## The half-electron energy

**Student:** The half-electron method treats a radical with a closed-shell self-consistent field (SCF), putting half an electron of each spin into the open orbital. No determinant has such occupations. How can that give the energy of a doublet?

**Lecturer:** We evaluate the half-electron energy and the energy of a proper spin state with the same orbitals, and subtract. Here are the premises. The nuclei are fixed and the Hamiltonian is spin-free. It is written in a finite basis of real functions, taken as orthonormal at every geometry. It consists of a core–core repulsion $V$, a symmetric one-electron matrix $h_{\mu\nu}$ and two-electron integrals $(\mu\nu|\rho\sigma)$, where the first pair belongs to one electron and the second pair to the other. These integrals are unchanged by a swap within either pair or by a swap of the pairs. All are smooth functions of the geometry. The molecular orbitals $\phi_p$, with coefficients $C_{\mu p}$, are real, orthonormal and common to both spins.

**Student:** But an MNDO-type model parametrises its integrals and discards many of them. Why should the ordinary algebra survive?

**Lecturer:** The model is defined by its integrals. Setting $(\mu\nu|\rho\sigma)$ to zero unless each pair sits on a single atom respects the symmetries just stated, and so does adding a symmetric orthogonalisation correction to $h$. The Slater–Condon rules need orthonormal orbitals and a Hamiltonian with one- and two-electron terms, so they still apply.

Transform the integrals to molecular orbitals and define $J_{pq}=(pp|qq)$ and $K_{pq}=(pq|pq)$, so that $K_{pp}=J_{pp}$. A determinant with occupations $m_{p\tau}=0$ or $1$, where $\tau$ is the spin, has the energy

$$E=V+\sum_{p\tau}m_{p\tau}h_{pp}+\frac12\sum_{p\tau}\sum_{q\tau'}m_{p\tau}m_{q\tau'}\left(J_{pq}-\delta_{\tau\tau'}K_{pq}\right).\tag{1}$$

Let $n_p$ be 2 for a closed orbital, 1 for an open orbital and 0 for an empty one. We define the half-electron energy by inserting $m_{p\uparrow}=m_{p\downarrow}=n_p/2$. All four spin combinations contribute to the Coulomb term and two contribute to exchange, so

$$E_{\rm HE}=V+\sum_p n_ph_{pp}+\frac12\sum_{pq}n_pn_q\left(J_{pq}-\tfrac12K_{pq}\right).\tag{2}$$

**Student:** What makes this a closed-shell calculation?

**Lecturer:** Introduce the density matrix $P_{\mu\nu}=\sum_pn_pC_{\mu p}C_{\nu p}$. Expanding the orbitals in (2) gives

$$E_{\rm HE}=V+\sum_{\mu\nu}P_{\mu\nu}h_{\mu\nu}+\frac12\sum_{\mu\nu\rho\sigma}P_{\mu\nu}P_{\rho\sigma}\left[(\mu\nu|\rho\sigma)-\tfrac12(\mu\rho|\nu\sigma)\right].\tag{3}$$

The occupations have disappeared into $P$, so this is the same function of $P$ as for a closed shell. Its first variation is $\delta E_{\rm HE}=\sum_{\mu\nu}F_{\mu\nu}\,\delta P_{\mu\nu}$, with the Fock matrix

$$F_{\mu\nu}=h_{\mu\nu}+\sum_{\rho\sigma}P_{\rho\sigma}\left[(\mu\nu|\rho\sigma)-\tfrac12(\mu\rho|\nu\sigma)\right].\tag{4}$$

Small changes that preserve orthonormality are built from rotations of pairs of orbitals,

$$\phi_p\to\phi_p\cos\theta+\phi_q\sin\theta,\qquad \phi_q\to\phi_q\cos\theta-\phi_p\sin\theta.\tag{5}$$

To first order, $\delta P_{\mu\nu}=\theta\,(n_p-n_q)(C_{\mu p}C_{\nu q}+C_{\mu q}C_{\nu p})$. Hence, at $\theta=0$,

$$\frac{\partial E_{\rm HE}}{\partial\theta}=2(n_p-n_q)F_{pq}.\tag{6}$$

So $E_{\rm HE}$ is stationary when $F_{pq}=0$ for every pair with different occupations. We take the orbitals to be self-consistent eigenvectors of $F$, which satisfy this condition.

## The three corrections

**Student:** Then you have made the wrong energy stationary. How wrong is it?

**Lecturer:** Label closed orbitals by $k,l$ and open ones by $i,j$. Define the energy of the closed shell and the energy of one further electron in its field:

$$E_c=V+2\sum_kh_{kk}+\sum_{kl}(2J_{kl}-K_{kl}),\qquad f_i=h_{ii}+\sum_k(2J_{ik}-K_{ik}).$$

Take one open orbital. In (2), the closed–closed terms belong to $E_c$. The closed–open terms occur twice in the double sum, and with $h_{ii}$ they make $f_i$. The term $p=q=i$ is $\tfrac12(J_{ii}-\tfrac12J_{ii})$. Therefore

$$E_{\rm HE}=E_c+f_i+\tfrac14J_{ii}.$$

Now put one whole electron of spin up into $\phi_i$. This determinant has $M_S=1/2$, and the spin-raising operator annihilates it, so it is a pure doublet. In (1), the open electron repels both electrons of each closed orbital and exchanges with one of them, while its own Coulomb and exchange terms cancel. Its energy is $E_c+f_i$, which means

$$\boxed{E_{\rm D}=E_{\rm HE}-\tfrac14J_{ii}.}\tag{7}$$

**Student:** I object. Half an electron of each spin sounds like the average of the spin-up and spin-down doublets. Both have the energy $E_{\rm D}$, so their average needs no correction.

**Lecturer:** That average has the same density matrix, but it gives zero probability to finding both spin orbitals of $\phi_i$ filled. Equation (1) is linear in each occupation separately, because the self-terms cancel. Setting both occupations to $1/2$ therefore averages over four determinants with equal weights: $\phi_i$ empty, spin up, spin down and doubly occupied. Their energies above $E_c$ are $0$, $f_i$, $f_i$ and $2f_i+J_{ii}$, with the mean $f_i+J_{ii}/4$. The correction removes the repulsion between the two halves of one electron.

**Student:** With two open orbitals, can I subtract one such term for each and stop?

**Lecturer:** No, because the exchange between them depends on the total spin. With $n_i=n_j=1$, equation (2) gives

$$E_{\rm HE}=E_c+f_i+f_j+\tfrac14(J_{ii}+J_{jj})+J_{ij}-\tfrac12K_{ij}.\tag{8}$$

For the proper states, take the determinants $D_1=|\cdots\, i{\uparrow}\,j{\downarrow}|$ and $D_2=|\cdots\, i{\downarrow}\,j{\uparrow}|$, where the dots stand for the closed shell. By (1), each has the energy $E_c+f_i+f_j+J_{ij}$. They differ in two spin orbitals, so their coupling is a direct integral minus an exchange integral. The direct one vanishes by spin orthogonality, leaving $\langle D_1|H|D_2\rangle=-K_{ij}$.

Lowering the spin of the triplet determinant $|\cdots\, i{\uparrow}\,j{\uparrow}|$ gives $D_1+D_2$, so that combination is a triplet. The raising operator annihilates $D_1-D_2$, so that one is a singlet. After normalisation their energies are

$$E_{\rm T}=E_c+f_i+f_j+J_{ij}-K_{ij},\qquad E_{\rm S}=E_c+f_i+f_j+J_{ij}+K_{ij}.$$

Subtracting (8) from each gives

$$\boxed{E_{\rm T}=E_{\rm HE}-\tfrac14(J_{ii}+J_{jj})-\tfrac12K_{ij},}\tag{9}$$

$$\boxed{E_{\rm S}=E_{\rm HE}-\tfrac14(J_{ii}+J_{jj})+\tfrac32K_{ij}.}\tag{10}$$

The unequal coefficients arise because (8) already contains $-K_{ij}/2$, whereas the triplet needs $-K_{ij}$ and the open-shell singlet needs $+K_{ij}$. With common orbitals, $E_{\rm S}-E_{\rm T}=2K_{ij}$.

## The corrected energy is not stationary

**Student:** So (7) is the energy of a restricted open-shell determinant. Haven't we obtained restricted open-shell Hartree–Fock theory for free?

**Lecturer:** We have its energy expression, since (7), (9) and (10) hold for any orthonormal orbitals. But our orbitals make $E_{\rm HE}$ stationary. Write each corrected energy as $E=E_{\rm HE}+\Delta$, and rotate $\phi_i$ towards a closed or empty orbital $\phi_q$ as in (5). At self-consistency $E_{\rm HE}$ has no first-order change, so the slope comes from $\Delta$.

The orbital $\phi_i$ appears four times in $J_{ii}$ and twice in $K_{ij}$. Thus $\partial J_{ii}/\partial\theta=4(ii|iq)$ and $\partial K_{ij}/\partial\theta=2(qj|ij)$, and

$$\frac{\partial E_{\rm D}}{\partial\theta}=-(ii|iq),\tag{11}$$

$$\frac{\partial E_{\rm T}}{\partial\theta}=-(ii|iq)-(qj|ij),\qquad \frac{\partial E_{\rm S}}{\partial\theta}=-(ii|iq)+3(qj|ij).\tag{12}$$

The SCF conditions do not require these slopes to vanish. If one of them is nonzero, a small rotation in the downhill direction lowers $E$. The corrected energy then lies above the minimum of the same expression over all orbitals.

**Student:** You skipped the rotation of the two open orbitals into each other. It leaves $P$ unchanged, so $E_{\rm HE}$ cannot fix that angle.

**Lecturer:** For that rotation, $\partial J_{ii}/\partial\theta=4(ii|ij)$, $\partial J_{jj}/\partial\theta=-4(jj|ij)$ and $\partial K_{ij}/\partial\theta=2[(jj|ij)-(ii|ij)]$. These cancel in (9), so the triplet is indifferent to the angle. In (10) they leave

$$\frac{\partial E_{\rm S}}{\partial\theta}=4\left[(jj|ij)-(ii|ij)\right].\tag{13}$$

For the singlet, our choice of eigenvectors of $F$, which imposes $F_{ij}=0$, is therefore part of the definition of the energy.

## The gradient

**Student:** I want forces. Why can't I differentiate the integrals and leave the orbital coefficients alone?

**Lecturer:** Let $x$ be a nuclear coordinate. Collect in a vector $\boldsymbol\theta$ the rotation angles for all pairs with different occupations, adding the pair $i,j$ for the singlet. Rotations within the closed set or within the empty set change neither $P$ nor $\Delta$, so we omit them. Collect the matching elements $F_{pq}$ in a vector $\mathbf R$. The SCF orbitals obey $\mathbf R(\boldsymbol\theta(x),x)=0$, and the chain rule gives

$$\frac{dE}{dx}=\frac{\partial E}{\partial x}+\mathbf g^{\mathsf T}\frac{d\boldsymbol\theta}{dx},\qquad \mathbf g=\frac{\partial\Delta}{\partial\boldsymbol\theta}.$$

The first term is your proposal, the derivative at fixed coefficients. It contains no overlap contribution, because fixed coefficients stay orthonormal in our basis. The second term is the orbital response. Equation (6) removes $E_{\rm HE}$ from it, but the slopes (11)–(13) remain in $\mathbf g$.

To find the response, differentiate $\mathbf R=0$ along the solution:

$$A\,\frac{d\boldsymbol\theta}{dx}+\mathbf b=0,\qquad A=\frac{\partial\mathbf R}{\partial\boldsymbol\theta},\qquad \mathbf b=\frac{\partial\mathbf R}{\partial x}.\tag{14}$$

The matrix $A$ includes both the rotation of the orbitals in $F_{pq}$ and the change of $F$ through $P$. We assume that $A$ is nonsingular and that the occupations stay fixed. The implicit function theorem then guarantees a smooth $\boldsymbol\theta(x)$.

**Student:** That is one linear system for every nuclear coordinate.

**Lecturer:** A single one is enough. The response term is $-\mathbf g^{\mathsf T}A^{-1}\mathbf b$, and neither $A$ nor $\mathbf g$ depends on which coordinate we differentiate by. Solve once for a vector $\mathbf z$ and reuse it:

$$\boxed{A^{\mathsf T}\mathbf z=\mathbf g,\qquad \frac{dE}{dx}=\frac{\partial E}{\partial x}-\mathbf z^{\mathsf T}\mathbf b.}\tag{15}$$

## The allyl radical

**Student:** Show me a case in which that last term is not zero.

**Lecturer:** Take a model of the allyl radical with three $\pi$ electrons in three carbon orbitals, numbered along the chain. All energies will be those of this $\pi$ system. Assume zero differential overlap, $(\mu\nu|\rho\sigma)=\delta_{\mu\nu}\delta_{\rho\sigma}\gamma_{\mu\rho}$, with $\gamma_{\mu\mu}=U$, $\gamma_{12}=\gamma_{23}=\gamma$ and $\gamma_{13}=\gamma'$, all independent of geometry. Each core has unit charge, and we set

$$h_{\mu\mu}=-\sum_{\nu\ne\mu}\gamma_{\mu\nu},\qquad V=2\gamma+\gamma'.$$

Let $x$ shorten bond 1–2 and lengthen bond 2–3 by the same amount. Assume a hopping energy $t>0$ that varies linearly with bond length, with a slope of magnitude $\eta$:

$$h_{12}=-t(1+u),\qquad h_{23}=-t(1-u),\qquad h_{13}=0,\qquad u=\frac{\eta x}{t},\quad |u|<1.$$

For the closed, open and empty orbitals, try the orthonormal set

$$\phi_k=\frac{(\sin a,\,1,\,\cos a)}{\sqrt2},\qquad \phi_i=(\cos a,\,0,\,-\sin a),\qquad \phi_v=\frac{(\sin a,\,-1,\,\cos a)}{\sqrt2}.$$

**Student:** That has one angle, and there are three SCF conditions.

**Lecturer:** Then we check all three. The density matrix has $P_{\mu\mu}=1$, $P_{12}=\sin a$, $P_{23}=\cos a$ and $P_{13}=0$. Equation (4) gives $F_{\mu\mu}=U/2$, $F_{13}=0$ and

$$F_{12}=-t(1+u)-\frac{\gamma\sin a}{2},\qquad F_{23}=-t(1-u)-\frac{\gamma\cos a}{2}.$$

Between the molecular orbitals, $F_{kv}=0$ for any $a$, and

$$F_{ki}=-F_{vi}=\frac{t}{\sqrt2}\left[(1-u)\sin a-(1+u)\cos a\right]\equiv R.$$

All three conditions hold at $a=\pi/4+\arctan u$, where

$$\sin a=\frac{1+u}{\sqrt{2(1+u^2)}},\qquad \cos a=\frac{1-u}{\sqrt{2(1+u^2)}}.$$

The orbital energies of $\phi_k$, $\phi_i$ and $\phi_v$ are $U/2-w$, $U/2$ and $U/2+w$, with $w=t\sqrt{2(1+u^2)}+\gamma/2$. For positive $\gamma$ the orbitals are thus filled in order of energy.

In (3), the diagonal one-electron terms give $-2V$, the Coulomb term gives $3U/2+V$, and exchange gives $-3U/4-\gamma/2$. Adding $V$ and the hopping terms, we have for any $a$

$$E_{\rm HE}=\tfrac34U-\tfrac12\gamma-2t\left[(1+u)\sin a+(1-u)\cos a\right],\tag{16}$$

$$J_{ii}=U(\cos^4a+\sin^4a)+2\gamma'\sin^2a\cos^2a=U-\tfrac12(U-\gamma')\sin^22a.\tag{17}$$

At self-consistency $\sin2a=(1-u^2)/(1+u^2)$, and (7) becomes

$$E_{\rm D}=\tfrac12U-\tfrac12\gamma-2\sqrt2\,t\sqrt{1+u^2}+\frac{U-\gamma'}{8}\left(\frac{1-u^2}{1+u^2}\right)^2.\tag{18}$$

**Student:** I can differentiate (18) directly. Does your response formula agree?

**Lecturer:** Our orbitals solve the SCF equations at each $x$, so the angle $a$ and the condition $R=0$ carry the whole response. From (17) and the expression for $R$, at self-consistency,

$$g=-\frac14\frac{\partial J_{ii}}{\partial a}=\frac{U-\gamma'}{4}\sin4a=-(U-\gamma')\frac{u(1-u^2)}{(1+u^2)^2},$$

$$A=\frac{\partial R}{\partial a}=t\sqrt{1+u^2},\qquad b=\frac{\partial R}{\partial x}=-\frac{\eta}{\sqrt{1+u^2}}.$$

At fixed $a$, the integral $J_{ii}$ does not depend on $x$, and (16) has the slope $-2\eta(\sin a-\cos a)$. With $z=g/A$, equation (15) gives

$$\frac{dE_{\rm D}}{dx}=\underbrace{-\frac{2\sqrt2\,\eta u}{\sqrt{1+u^2}}}_{\text{fixed orbitals}}\;\underbrace{-\;\frac{\eta(U-\gamma')}{t}\,\frac{u(1-u^2)}{(1+u^2)^3}}_{\text{response}}.\tag{19}$$

These two terms are the derivatives of the last two terms of (18).

**Student:** The response vanishes for equal bonds. Can I forget it at the symmetric geometry?

**Lecturer:** For this slope, yes. But both terms of (19) start linearly in $u$, so both enter the curvature:

$$\left.\frac{d^2E_{\rm D}}{dx^2}\right|_{x=0}=-\frac{2\sqrt2\,\eta^2}{t}\left(1+\frac{U-\gamma'}{2\sqrt2\,t}\right).\tag{20}$$

The second term in the bracket is the response.

Now assume the model parameters $t$ = 2.4 eV, $\eta$ = 4 eV/Å, $U$ = 11 eV, $\gamma$ = 7.5 eV and $\gamma'$ = 5.5 eV. At the displacement $x$ = 0.05 Å we have $u$ = 0.0833 and $a$ = 0.8685 rad, and the model gives these values.

| Quantity | Value |
|---|---|
| Half-electron energy, from (16) | -2.312 eV |
| Correction $-J_{ii}/4$, from (17) | -2.081 eV |
| Doublet energy, from (18) | -4.393 eV |
| Slope at fixed orbitals | -0.940 eV/Å |
| Response term | -0.743 eV/Å |
| Total slope, from (19) | -1.683 eV/Å |

**Student:** And if I distrust the response term and just recompute the energy at neighbouring geometries?

**Lecturer:** A central difference of (18), with steps of 0.001 Å to either side, gives -1.683 eV/Å, in agreement with the total. The failure of stationarity is also visible at fixed geometry: $g$ is −0.449 eV per radian, and minimising $E_{\rm HE}-J_{ii}/4$ over $a$ moves the angle to 1.04 rad and lowers the energy by 45 meV. With the half-electron orbitals, leaving out the response would lose 44 percent of the model's slope at this displacement, and 45 percent of its curvature at equal bond lengths.

The response term starts from zero almost as steeply as the slope at fixed orbitals, but its magnitude peaks near $x$ = 0.22 Å while the other keeps growing. The figure shows these two terms of (19) and their sum against the displacement, for $t$ = 2.4 eV, $\eta$ = 4 eV/Å and $U-\gamma'$ = 5.5 eV. They have the same sign throughout the range shown, so leaving the coefficients alone underestimates the force at every nonzero displacement there.

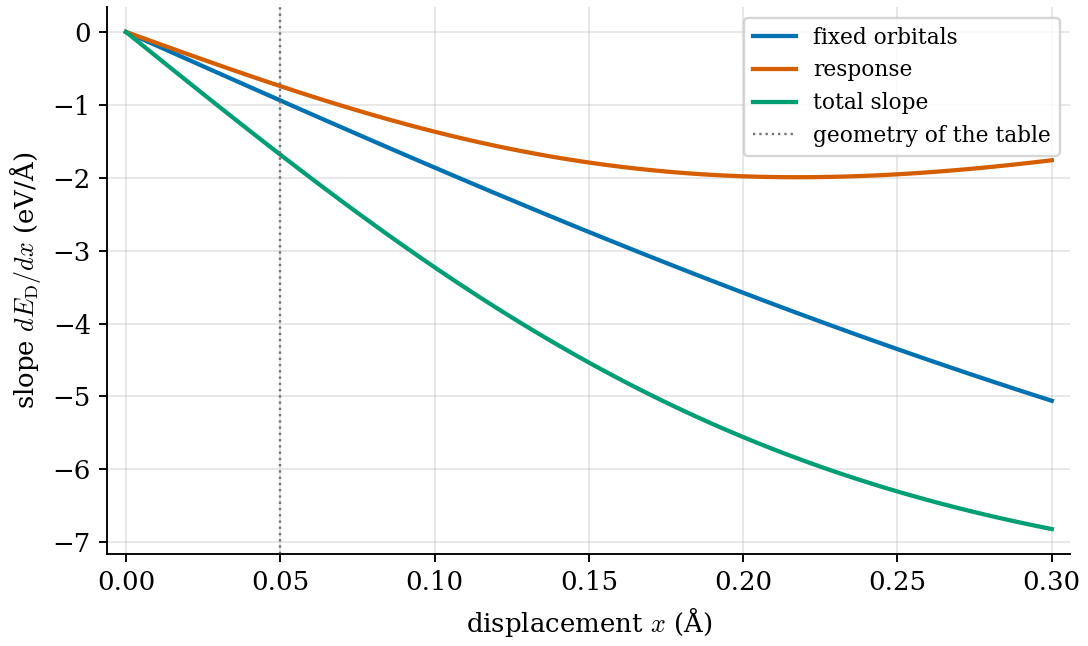

